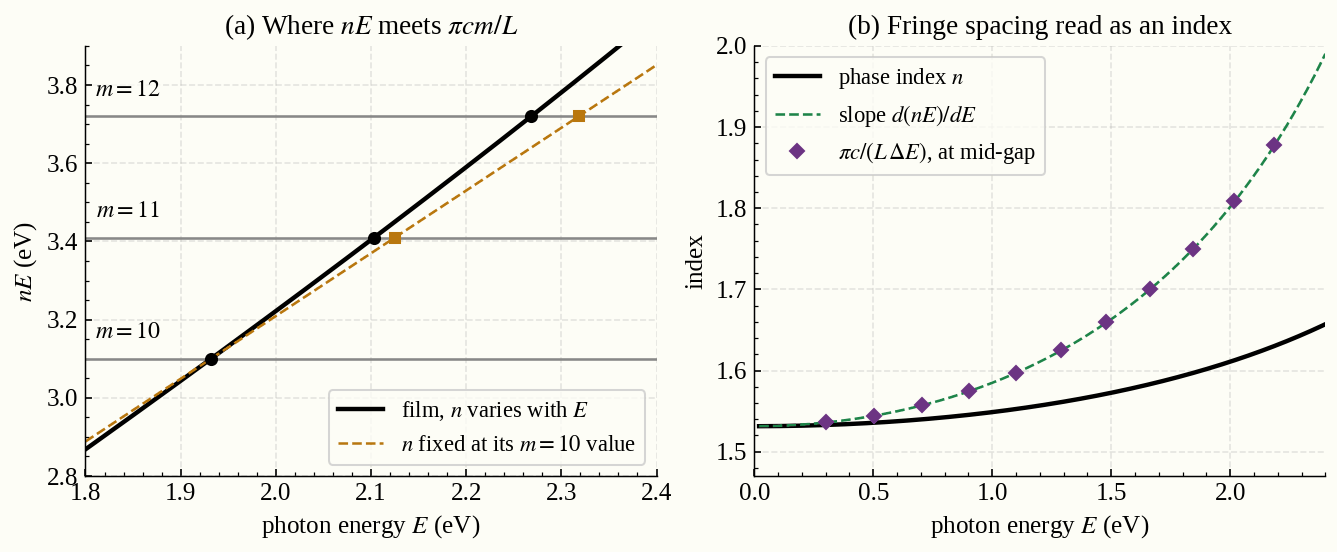

The calculation models a transparent porous semiconductor film, of thickness $L=2000$ nm, on its wafer. Maxima of the reflectance, divided by that of the bare wafer, occur where $nE=\pi cm/L$. Here $n$ is the phase index, $E$ the photon energy and $m$ an integer; $c$ stands for $\hbar c$.

**1. The horizontal lines in (a) are equally spaced. What sets the distance between neighbouring maxima?**

The steepness of the black curve. Each new maximum needs the same rise in $nE$, so a steeper curve reaches the next line sooner. The dashed orange line, with its index held fixed, climbs less steeply and its markers lie farther apart.

**2. What index does the gap between $m=10$ and $m=11$ give?**

The lines are 0.31 eV apart and the black dots about 0.17 eV, so the ratio is about 1.8. This is the slope of the chord joining the dots, and hence the average of $d(nE)/dE$, the group index, over the gap. Find its diamond in (b), near 2.0 eV, then drop straight down to the black curve: the height lost is the error made by calling this ratio $n$.

**3. How can the phase index be recovered from the green curve alone?**

Average it from zero energy. Since $nE$ starts at zero,
$$n(E)=\frac{1}{E}\int_0^E\frac{d(nE')}{dE'}\,dE'.$$
The black curve at any $E$ is thus the mean height of the green curve to its left. A fringe gap averages only locally; the phase index carries the whole history from zero. While green rises, it must stay above its own running mean.

**4. Could $n=n_0+\beta E^2$ describe the whole range?**

Then $d(nE)/dE=n_0+3\beta E^2$, and green would always have risen three times as far as black from their common start. At the right edge of (b), the rises are about 0.46 and 0.13, a ratio near 3.5. Higher powers are needed: an $E^4$ term, for instance, enters the slope five times over.